\textbf{Student.} Dispersion between two molecules A and B comes from correlated fluctuations of their dipoles. A third body C with a rigid charge distribution does not fluctuate. How can it change their dispersion energy?

\textbf{Lecturer.} The dispersion energy depends on the excitation energies and transition dipoles of A, and the static field of C changes them. We shall find the resulting energy to first order in that field, from four premises.
\begin{enumerate}
\item A and B are neutral, have fixed nuclei and exchange no electrons.
\item Each is described by a finite set of real states with a nondegenerate ground state. Its Hamiltonian and dipole components are real symmetric matrices.
\item A and B interact through the instantaneous dipole--dipole term of the Coulomb interaction.
\item C is a rigid source of a static field. The field is taken as uniform over each molecule, with the value $\mathbf F$ at A and $\mathbf F'$ at B.
\end{enumerate}
We use SI units with $\kappa=4\pi\varepsilon_0$ and sum over repeated Cartesian indices $a,\dots,f$. The dipole operators of A and B are $\boldsymbol\mu$ and $\boldsymbol\nu$, and $\hat{\mathbf R}$ is the unit vector from A to B. The Hamiltonian is
\begin{equation}\label{eq:H}
H=(H_A-\boldsymbol\mu\cdot\mathbf F)+(H_B-\boldsymbol\nu\cdot\mathbf F')+V,
\end{equation}
with
\begin{equation}\label{eq:V}
V=-\mu_aT_{ad}\nu_d,\qquad
T_{ad}=\frac{3\hat R_a\hat R_d-\delta_{ad}}{\kappa R_{AB}^3}.
\end{equation}
We take the matrix elements of $V$ and of the field couplings to be small compared with the excitation energies, and look for the ground-state energy of second order in $V$ and first order in the field.

\textbf{Student.} That is third order altogether. Don't you need the third-order perturbation formula, with every ordering of the perturbations?

\textbf{Lecturer.} A nondegenerate eigenvalue of a finite matrix is an analytic function of the strengths of the perturbations near zero. Its Taylor coefficients are therefore independent of the sequence in which we expand. We may diagonalise each bracket in \eqref{eq:H} with its field included, go to second order in $V$, and differentiate with respect to the field afterwards.

Let $|m\rangle$ be the states of A in the field, with excitation energies $\hbar\omega_m$, and $|n\rangle$ those of B, with $\hbar\Omega_n$. Write $\mu_a^{km}=\langle k|\mu_a|m\rangle$, and likewise for $\nu$. The ground-state dipoles are $p^A_a=\mu_a^{00}$ and $p^B_d=\nu_d^{00}$. Rayleigh--Schr\"odinger theory in the product basis gives $E^{(1)}=-p^A_aT_{ad}p^B_d$ and
\begin{equation}\label{eq:E2}
E^{(2)}=-T_{ad}T_{be}\sum_{(m,n)\ne(0,0)}
\frac{\mu_a^{0m}\mu_b^{m0}\,\nu_d^{0n}\nu_e^{n0}}{\hbar(\omega_m+\Omega_n)}.
\end{equation}

\textbf{Student.} That sum includes terms in which one molecule stays in its ground state. You cannot call all of it dispersion.

\textbf{Lecturer.} We split it into three classes. For this we need the dynamic polarisability, continued to the imaginary frequency $i\omega$:
\begin{equation}\label{eq:alpha}
\alpha^A_{ab}(i\omega)=\frac{2}{\hbar}\sum_{m\ne0}
\frac{\omega_m\,\mu_a^{0m}\mu_b^{m0}}{\omega_m^2+\omega^2},
\end{equation}
and the corresponding $\alpha^B_{de}(i\omega)$. By premise 2 these tensors are real and symmetric at every value of the field. In the terms of \eqref{eq:E2} with $m=0$, the sum over $n$ is $\frac12\alpha^B_{de}(0)$. In those with $n=0$, the sum over $m$ is $\frac12\alpha^A_{ab}(0)$. Hence
\begin{equation}\label{eq:split}
E^{(2)}=-\tfrac12T_{ad}T_{be}\left[p^A_ap^A_b\,\alpha^B_{de}(0)
+\alpha^A_{ab}(0)\,p^B_dp^B_e\right]+E_{\mathrm{disp}}.
\end{equation}
The bracket is induction: each molecule is polarised by the mean dipole of the other. The remainder, with both $m\ne0$ and $n\ne0$, defines the dispersion energy $E_{\mathrm{disp}}$.

\textbf{Student.} Its denominator $\omega_m+\Omega_n$ ties the two molecules together. How do you get a property of A out of it?

\textbf{Lecturer.} By writing the denominator as an integral of a product. For positive $u\ne v$,
\begin{equation}
\frac{1}{(u^2+\omega^2)(v^2+\omega^2)}
=\frac{1}{v^2-u^2}\left[\frac{1}{u^2+\omega^2}-\frac{1}{v^2+\omega^2}\right].
\end{equation}
The two fractions in the bracket integrate from $0$ to $\infty$ to $\pi/2u$ and $\pi/2v$, so
\begin{equation}\label{eq:int}
\int_0^\infty\frac{d\omega}{(u^2+\omega^2)(v^2+\omega^2)}=\frac{\pi}{2uv(u+v)},
\end{equation}
which extends to $u=v$ by continuity. With $u=\omega_m$ and $v=\Omega_n$ this reads
\begin{equation}
\frac{1}{\omega_m+\Omega_n}=\frac{2}{\pi}\int_0^\infty
\frac{\omega_m}{\omega_m^2+\omega^2}\,\frac{\Omega_n}{\Omega_n^2+\omega^2}\,d\omega .
\end{equation}
The sums over $m$ and $n$ now separate, and by \eqref{eq:alpha} each gives $\hbar/2$ times a polarisability. The prefactor is $(1/\hbar)(2/\pi)(\hbar/2)^2=\hbar/2\pi$, and we obtain the Casimir--Polder formula
\begin{equation}\label{eq:CP}
E_{\mathrm{disp}}=-\frac{\hbar}{2\pi}\,T_{ad}T_{be}\int_0^\infty
\alpha^A_{ab}(i\omega;\mathbf F)\,\alpha^B_{de}(i\omega;\mathbf F')\,d\omega .
\end{equation}
The field of C enters through the two polarisabilities. Expand that of A:
\begin{equation}\label{eq:betadef}
\alpha^A_{ab}(i\omega;\mathbf F)=\alpha^A_{ab}(i\omega)+\beta^A_{abc}(i\omega)F_c+O(F^2).
\end{equation}
The coefficient is the first hyperpolarisability $\beta^A_{abc}(-i\omega;i\omega,0)$, whose last index belongs to the static field. The convention is that of a Taylor series, in which a static field induces the dipole $\alpha_{ab}F_b+\frac12\beta_{abc}F_bF_c+\dots$. Since $\alpha_{ab}$ is symmetric at every field, $\beta_{abc}=\beta_{bac}$.

\textbf{Student.} So far you have given a name to a derivative. Can you compute it from the states of the free molecule? If excited states are degenerate, the field mixes them and their perturbation series has vanishing denominators.

\textbf{Lecturer.} We can avoid perturbing the excited states one by one. Let $E_0$ be the ground-state energy of A in the field, and for $\omega>0$ define
\begin{equation}
\bar\mu_a=\mu_a-p^A_a,\qquad
G=(H_A-\boldsymbol\mu\cdot\mathbf F-E_0-i\hbar\omega)^{-1}.
\end{equation}
The vector $\bar\mu_b|0\rangle$ has no ground-state component, and the real part of $1/(\omega_m-i\omega)$ is $\omega_m/(\omega_m^2+\omega^2)$. Equation \eqref{eq:alpha} is therefore
\begin{equation}\label{eq:res}
\alpha^A_{ab}(i\omega;\mathbf F)=2\,\mathrm{Re}\,\langle0|\bar\mu_aG\bar\mu_b|0\rangle .
\end{equation}
From here on, states, frequencies and dipoles refer to zero field. First-order perturbation theory for the nondegenerate ground state gives
\begin{equation}\label{eq:first}
\delta|0\rangle=F_c\sum_{k\ne0}\frac{\mu_c^{k0}}{\hbar\omega_k}|k\rangle,\qquad
\delta E_0=-p^A_cF_c,\qquad
\delta p^A_a=\alpha^A_{ac}(0)F_c .
\end{equation}
The operator inverted in $G$ thus changes by $-\bar\mu_cF_c$. The rule $\delta(X^{-1})=-X^{-1}(\delta X)X^{-1}$ then gives $\delta G=G\bar\mu_cG\,F_c$.

Now vary each factor in \eqref{eq:res}. The change of $\bar\mu_a$ is the number $-\delta p^A_a$, and it multiplies $\langle0|G\bar\mu_b|0\rangle$. This vanishes, because $\langle0|G$ is proportional to $\langle0|$ and $\langle0|\bar\mu_b|0\rangle=0$. The change of $\bar\mu_b$ drops out in the same way. The bra, the resolvent $G$ and the ket give, in that order, the three terms of
\begin{equation}\label{eq:sos}
\begin{aligned}
\beta^A_{abc}(i\omega)=\frac{2}{\hbar^2}\,\mathrm{Re}\sum_{k,m\ne0}\bigg[
&\frac{\mu_c^{0k}\,\bar\mu_a^{km}\,\mu_b^{m0}}{\omega_k(\omega_m-i\omega)}
+\frac{\mu_a^{0k}\,\bar\mu_c^{km}\,\mu_b^{m0}}{(\omega_k-i\omega)(\omega_m-i\omega)}\\
&+\frac{\mu_a^{0k}\,\bar\mu_b^{km}\,\mu_c^{m0}}{(\omega_k-i\omega)\,\omega_m}\bigg].
\end{aligned}
\end{equation}
No difference of two excitation energies appears, so degenerate excited states are allowed. The expression is continuous at $\omega=0$ and covers the static case too.

\textbf{Student.} The integral in \eqref{eq:CP} runs to infinity. May you differentiate under it?

\textbf{Lecturer.} For sufficiently small fields the excitation energies stay above a positive bound, and \eqref{eq:sos} holds at each such field with the states in that field. Equations \eqref{eq:alpha} and \eqref{eq:sos} then show that $\alpha$ and $\beta$ are bounded and fall at least as fast as $\omega^{-2}$. The differentiated integrand lies below an integrable function that is independent of the field, so dominated convergence permits the exchange.

Inserting \eqref{eq:betadef} into \eqref{eq:CP} and keeping the term linear in $\mathbf F$ gives the induction--dispersion energy
\begin{equation}\label{eq:main}
E^A_{\mathrm{id}}=-\frac{\hbar}{2\pi}\,F_c\,T_{ad}T_{be}\int_0^\infty
\beta^A_{abc}(i\omega)\,\alpha^B_{de}(i\omega)\,d\omega
=-\boldsymbol\mu^{\mathrm{disp}}\cdot\mathbf F,
\end{equation}
where
\begin{equation}\label{eq:mu}
\mu^{\mathrm{disp}}_c=\frac{\hbar}{2\pi}\,T_{ad}T_{be}\int_0^\infty
\beta^A_{abc}(i\omega)\,\alpha^B_{de}(i\omega)\,d\omega .
\end{equation}

\textbf{Student.} Any energy linear in a field can be written as minus a vector times that field. Is this vector a dipole that the molecule has? And if it is an induced dipole, where is the factor $\frac12$?

\textbf{Lecturer.} Treat $\mathbf F$ and $\mathbf F'$ as independent parameters of \eqref{eq:H}. The Hellmann--Feynman theorem gives $\langle\mu_c\rangle=-\partial E/\partial F_c$ in the ground state of the coupled pair. At zero field, the dispersion part of this derivative is \eqref{eq:mu}. So $\boldsymbol\mu^{\mathrm{disp}}$ is a contribution to the mean dipole of A that its dispersion interaction with B produces in the absence of C.

The factor $\frac12$ arises when a dipole proportional to the field is integrated over the field as it is switched on. This dipole is present before the field is applied, and the same integration gives $-\boldsymbol\mu^{\mathrm{disp}}\cdot\mathbf F$.

\textbf{Student.} Then it is a dipole of A in the field of C. Why isn't it already counted in the pair energy of A and C?

\textbf{Lecturer.} The three-body energy is what remains after the monomer energies and the three pair interaction energies are subtracted from the total. The pair AB is evaluated with $\mathbf F=\mathbf F'=0$, and the pairs AC and BC with $V=0$. A term that contains both $V$ and a field occurs in none of them, so \eqref{eq:main} survives the subtraction intact.

Its distance dependence involves all three bodies. Let $\hat{\mathbf r}$ be the unit vector from C to A. A point charge $q$ or a point dipole $\mathbf p^C$ produces the field
\begin{equation}\label{eq:field}
\mathbf F=\frac{q\,\hat{\mathbf r}}{\kappa R_{AC}^2}
\qquad\text{or}\qquad
\mathbf F=\frac{3(\mathbf p^C\cdot\hat{\mathbf r})\hat{\mathbf r}-\mathbf p^C}{\kappa R_{AC}^3}.
\end{equation}
Each tensor $T$ supplies $R_{AB}^{-3}$, and the frequency integral contains no distance. At fixed directions and orientations,
\begin{equation}
E^A_{\mathrm{id}}\propto R_{AB}^{-6}R_{AC}^{-2}\quad\text{(ion)},\qquad
E^A_{\mathrm{id}}\propto R_{AB}^{-6}R_{AC}^{-3}\quad\text{(dipole)}.
\end{equation}
Reversing $q$ or $\mathbf p^C$ reverses the energy, so the term can have either sign.

\textbf{Student.} An ion distorts any polarisable molecule. Does every A therefore have such a term?

\textbf{Lecturer.} No. Suppose A has a centre of inversion. Inversion leaves $H_A$ unchanged and reverses $\boldsymbol\mu$, so it turns the Hamiltonian of A in the field $\mathbf F$ into that in $-\mathbf F$. The two have the same excitation energies, and the two sign changes of the dipole matrix elements in \eqref{eq:alpha} cancel. Thus
\begin{equation}
\alpha^A_{ab}(i\omega;\mathbf F)=\alpha^A_{ab}(i\omega;-\mathbf F),
\end{equation}
which forces $\beta^A=0$ at every frequency and $E^A_{\mathrm{id}}=0$. This is a statement about the uniform-field term. A field gradient, which premise 4 leaves out, couples to the quadrupole operator; that operator is even under inversion, so the argument does not apply to it.

\textbf{Student.} You have also ignored the field at B. If B is tetrahedral, as in a model of methane, it has no centre of inversion either.

\textbf{Lecturer.} Expanding the other factor of \eqref{eq:CP} gives the companion term
\begin{equation}\label{eq:comp}
E^B_{\mathrm{id}}=-\frac{\hbar}{2\pi}\,F'_f\,T_{ad}T_{be}\int_0^\infty
\alpha^A_{ab}(i\omega)\,\beta^B_{def}(i\omega)\,d\omega ,
\end{equation}
and at first order in the fields the two terms add. Put the three twofold axes of a tetrahedral B along $x$, $y$ and $z$. A half-turn about one axis reverses the other two coordinates. Invariance under all three half-turns makes $\mathbf p^B$ zero and removes every component of $\beta^B$ except those with three different indices.

If the polarisability of A is isotropic, the geometry enters \eqref{eq:comp} through the square of $T$. Multiplying out \eqref{eq:V} with $\hat R_a\hat R_a=1$ gives
\begin{equation}\label{eq:TT}
T_{ad}T_{ae}=\frac{(9-3-3)\hat R_d\hat R_e+\delta_{de}}{\kappa^2R_{AB}^6}
=\frac{\delta_{de}+3\hat R_d\hat R_e}{\kappa^2R_{AB}^6}.
\end{equation}
Contracting the numerator with $\beta^B_{def}$ gives $6\hat R_y\hat R_z\beta^B_{yzx}$ for $f=x$, and cyclic permutations for $f=y$ and $z$. Tetrahedral symmetry thus allows the companion term, but it vanishes when $\hat{\mathbf R}$ lies along a twofold axis of B.

\textbf{Student.} And the induction bracket in \eqref{eq:split}? It depends on the fields too, and it is of the same order in $V$.

\textbf{Lecturer.} It gives a separate three-body term. Take $\mathbf p^B=0$ at zero field. The second part of the bracket is then quadratic in $\mathbf F'$. In the first part, vary $\mathbf p^A$ by \eqref{eq:first} and $\alpha^B$ by the analogue of \eqref{eq:betadef}:
\begin{equation}\label{eq:ind}
E_{\mathrm{ind}}=-T_{ad}T_{be}\,p^A_a\left[\alpha^A_{bc}(0)F_c\,\alpha^B_{de}(0)
+\tfrac12p^A_b\,\beta^B_{def}(0)F'_f\right].
\end{equation}
For such a B, the whole energy of second order in $V$ and first order in the fields is $E^A_{\mathrm{id}}+E^B_{\mathrm{id}}+E_{\mathrm{ind}}$. The field dependence of $E^{(1)}$ gives further three-body terms, which are of first order in $V$ and proportional to $R_{AB}^{-3}$.

\textbf{Student.} To get a number you need $\beta$ at all imaginary frequencies. Can I give it the same frequency dependence as $\alpha$?

\textbf{Lecturer.} Once the states are chosen, \eqref{eq:sos} fixes that dependence. Take a model in which A has a ground state and three excited states $k=x,y,z$, all at the energy $\hbar\omega_A$, with
\begin{equation}
\mu_c^{0k}=t\,\delta_{ck},\qquad \bar\mu_c^{km}=D_{ckm},
\end{equation}
where $D$ is symmetric in all three indices. Equation \eqref{eq:alpha} becomes
\begin{equation}\label{eq:amodel}
\alpha^A_{ab}(i\omega)=\alpha_A\,\delta_{ab}\,\frac{\omega_A^2}{\omega_A^2+\omega^2},
\qquad \alpha_A=\frac{2t^2}{\hbar\omega_A}.
\end{equation}
Each of the three numerators in \eqref{eq:sos} sums to $t^2D_{abc}$. Taking real parts,
\begin{equation}
\beta^A_{abc}(i\omega)=\frac{2t^2D_{abc}}{\hbar^2}
\left[\frac{2}{\omega_A^2+\omega^2}+\frac{\omega_A^2-\omega^2}{(\omega_A^2+\omega^2)^2}\right]
=\beta^0_{abc}\,g(\omega),
\end{equation}
with
\begin{equation}\label{eq:bmodel}
\beta^0_{abc}=\frac{6t^2D_{abc}}{(\hbar\omega_A)^2},\qquad
g(\omega)=\frac13\left[\frac{\omega_A^2}{\omega_A^2+\omega^2}
+\frac{2\omega_A^4}{(\omega_A^2+\omega^2)^2}\right].
\end{equation}
The second term of $g$ makes its shape differ from that of $\alpha$. The static values $\alpha_A$ and $\beta^0_{abc}$ determine $t^2$ and $D_{abc}$. Describe B by the same kind of model, with $\omega_B$ and $\alpha_B$.

To compare the frequency dependences \eqref{eq:amodel} and \eqref{eq:bmodel}, we divide each response of A by its static value and plot it against $\omega/\omega_A$, which leaves no free parameter. At $\omega=\omega_A$ the polarisability has fallen to $\frac12$ and $g$ already to $\frac13$, and at high frequency $g$ approaches its first term, one third of the polarisability curve. Giving $\beta$ the frequency dependence of $\alpha$ would therefore overestimate its magnitude at every $\omega>0$ in this model.

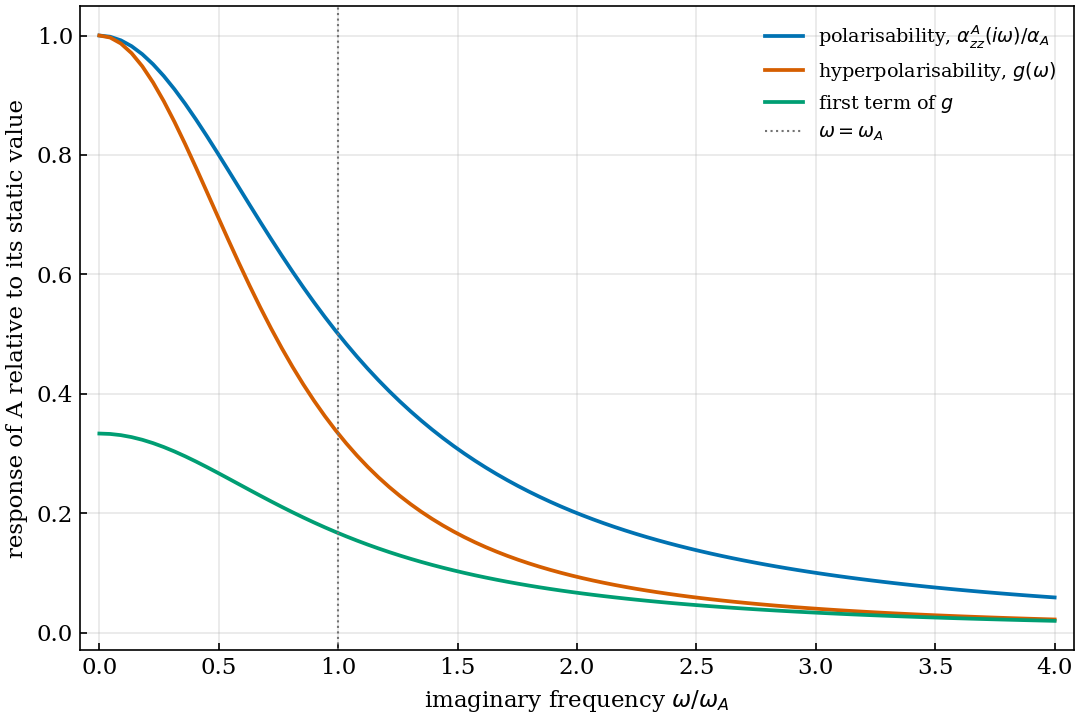

For the integral over the second term of $g$, apply $-(2u)^{-1}\partial/\partial u$ to \eqref{eq:int}:
\begin{equation}
\int_0^\infty\frac{d\omega}{(u^2+\omega^2)^2(v^2+\omega^2)}=\frac{\pi(2u+v)}{4u^3v(u+v)^2}.
\end{equation}
Combining the two integrals,
\begin{equation}
\begin{aligned}
\int_0^\infty g(\omega)\,\frac{\omega_B^2}{\omega_B^2+\omega^2}\,d\omega
&=\frac{\pi\omega_A\omega_B}{6}\left[\frac{1}{\omega_A+\omega_B}
+\frac{2\omega_A+\omega_B}{(\omega_A+\omega_B)^2}\right]\\
&=\frac{\pi\omega_A\omega_B(3\omega_A+2\omega_B)}{6(\omega_A+\omega_B)^2}.
\end{aligned}
\end{equation}
With \eqref{eq:TT}, the dipole \eqref{eq:mu} is then
\begin{equation}\label{eq:mumodel}
\mu^{\mathrm{disp}}_c=\frac{K\alpha_B\,(\delta_{ab}+3\hat R_a\hat R_b)\,\beta^0_{abc}}{\kappa^2R_{AB}^6},
\qquad
K=\frac{\hbar\omega_A\omega_B(3\omega_A+2\omega_B)}{12(\omega_A+\omega_B)^2}.
\end{equation}
The trace of \eqref{eq:TT} is $6/(\kappa^2R_{AB}^6)$, so \eqref{eq:CP} and \eqref{eq:int} give the pair dispersion energy of the same model at zero field as
\begin{equation}\label{eq:london}
E^0_{\mathrm{disp}}=-\frac32\,\frac{\hbar\omega_A\omega_B}{\omega_A+\omega_B}\,
\frac{\alpha_A\alpha_B}{\kappa^2R_{AB}^6}.
\end{equation}

\textbf{Student.} Then show me the size of the effect for a sodium ion next to a water molecule and a methane molecule.

\textbf{Lecturer.} Let A model H$_2$O and B model CH$_4$, and let C be Na$^+$, treated as a point charge equal to the elementary charge $q_{\mathrm e}$. All the molecular parameters and symmetries that follow are assumed, so the results belong to the model. Dipoles, polarisabilities and hyperpolarisabilities are quoted in the atomic units $q_{\mathrm e}a_0$, $q_{\mathrm e}^2a_0^2/E_{\mathrm h}$ and $q_{\mathrm e}^3a_0^3/E_{\mathrm h}^2$, where $a_0$ is the Bohr radius and $E_{\mathrm h}$ the hartree.

For A assume the mirror planes $xz$ and $yz$, which remove the components of $\beta^0$ with an odd number of $x$ or of $y$ indices. Assume a dipole $p^A=0.7$ along $+z$, $\alpha_A=10$, $\hbar\omega_A=16$ eV, and
\begin{equation}
\beta^0_{xxz}=-10,\qquad \beta^0_{yyz}=-5,\qquad \beta^0_{zzz}=-15.
\end{equation}
For B assume tetrahedral symmetry with the twofold axes along $x$, $y$ and $z$, and $\alpha_B=17$, $\hbar\omega_B=14$ eV and $\beta^B_{xyz}(0)=10$.

Put A at the origin, B on the positive $z$ axis at $R_{AB}=4$ \AA{}, and the ion on the negative $z$ axis at $R_{AC}=5$ \AA{}. By \eqref{eq:field} both fields point along $+z$, with $F=5.76$ V/nm and $F'=1.78$ V/nm. Because $\hat{\mathbf R}$ lies along a twofold axis of B, $E^B_{\mathrm{id}}$ vanishes. The second term of \eqref{eq:ind} contains $\beta^B_{zzz}$ and vanishes as well. Equations \eqref{eq:mumodel} and \eqref{eq:ind} reduce to
\begin{equation}
\mu^{\mathrm{disp}}_z=\frac{K\alpha_B(\beta^0_{xxz}+\beta^0_{yyz}+4\beta^0_{zzz})}{\kappa^2R_{AB}^6},
\qquad
E_{\mathrm{ind}}=-\frac{4p^A\alpha_A\alpha_BF}{\kappa^2R_{AB}^6}.
\end{equation}
With $K=1.58$ eV, the dispersion dipole along $z$ is −0.00101 debye, and
\begin{equation}
E^A_{\mathrm{id}}=-\mu^{\mathrm{disp}}_zF=0.121\ \mathrm{meV}.
\end{equation}
The energy is positive: with the assumed negative $\beta^0$, the field of the cation lowers the polarisability of A and weakens its attraction to B. The pair energy \eqref{eq:london} is $-10.2$ meV, so the weakening amounts to 1.18 per cent. The induction term, $E_{\mathrm{ind}}=-0.778$ meV, is larger in magnitude and opposite in sign. The sum of the two is $-0.657$ meV.

\textbf{Student.} That rests on a long chain of factors and signs. Can you get the same number without imaginary frequencies?

\textbf{Lecturer.} In this model \eqref{eq:H} is a $16\times16$ matrix, which we can diagonalise numerically. Multiply $V$ by $\lambda$ and both fields by $s$, and call the lowest eigenvalue $\mathcal E(\lambda,s)$. The combination
\begin{equation}
\Delta(s)=\mathcal E(\lambda,s)+\mathcal E(-\lambda,s)-2\mathcal E(0,s)
\end{equation}
retains twice the terms of order $\lambda^2,\lambda^4,\dots$. The quotient $[\Delta(s)-\Delta(-s)]/(4\lambda^2s)$ therefore tends to the coefficient of $\lambda^2s$ as $\lambda$ and $s$ go to zero. At $\lambda=s=0.02$ it is $-0.657$ meV. Subtracting $E_{\mathrm{ind}}$ leaves $0.121$ meV, in agreement with the induction--dispersion energy of $0.121$ meV from \eqref{eq:main}.